An electric charge is surrounded by short-lived electron–positron pairs, which slightly change the force it exerts on another charge. To lowest order, this change is described by a function $\hat\Pi(q^2)$. For a collision that transfers momentum $Q$ but no energy, $q^2=-Q^2$; positive $q^2$ means that energy is available. With $m$ the electron mass and $c=1$, one can expand $\hat\Pi$ in powers of $q^2/m^2$. The map shows its imaginary part for complex $q^2$, and inside each black line the series with that many terms is accurate to 0.1%.

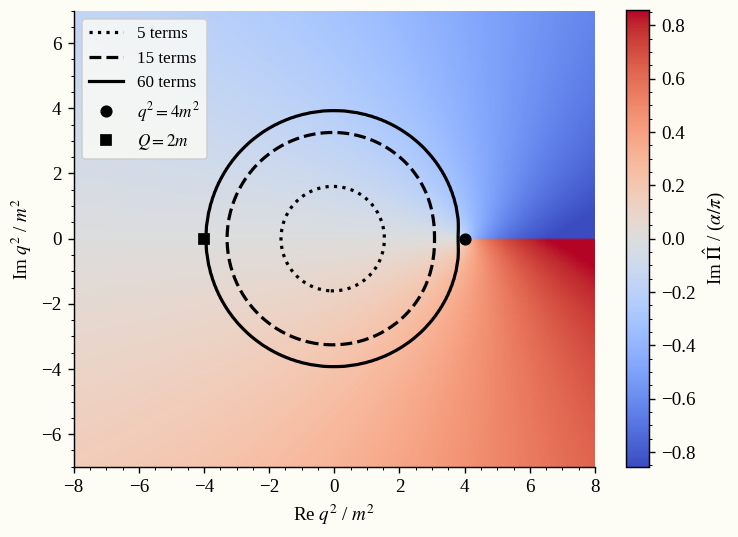

The lines spread outwards as terms are added, but they crowd together before the square. Why is there a limit here, where the colours pass smoothly by?

Look across the map, to the round dot. To its right, a step across the horizontal axis takes you abruptly from blue to red. Read off where this jump begins and take the square root: that is the energy at which a real electron and positron can just be made at rest. The jump exists because, from there on, the pairs need not vanish again.

Now consider the series. The size of its $n$th term depends on $|q^2|^n$, so on the distance from the centre and not on the direction. Suppose the series worked at some point to the left of the square. Its terms would then shrink fast enough everywhere closer to the centre, and their sum would be smooth there. But that disc would include a piece of the jump, which no smooth sum can reproduce. So the series must fail beyond the square, although nothing happens there.

More terms cannot help. Far along the series, each term is about $|q^2|/4m^2$ times the size of the one before. At $q^2=-6m^2$ this factor is $6/4=1.5$, and the terms grow without end. The force between the charges remains perfectly well defined; its expansion is limited by pair creation on the opposite side of the map.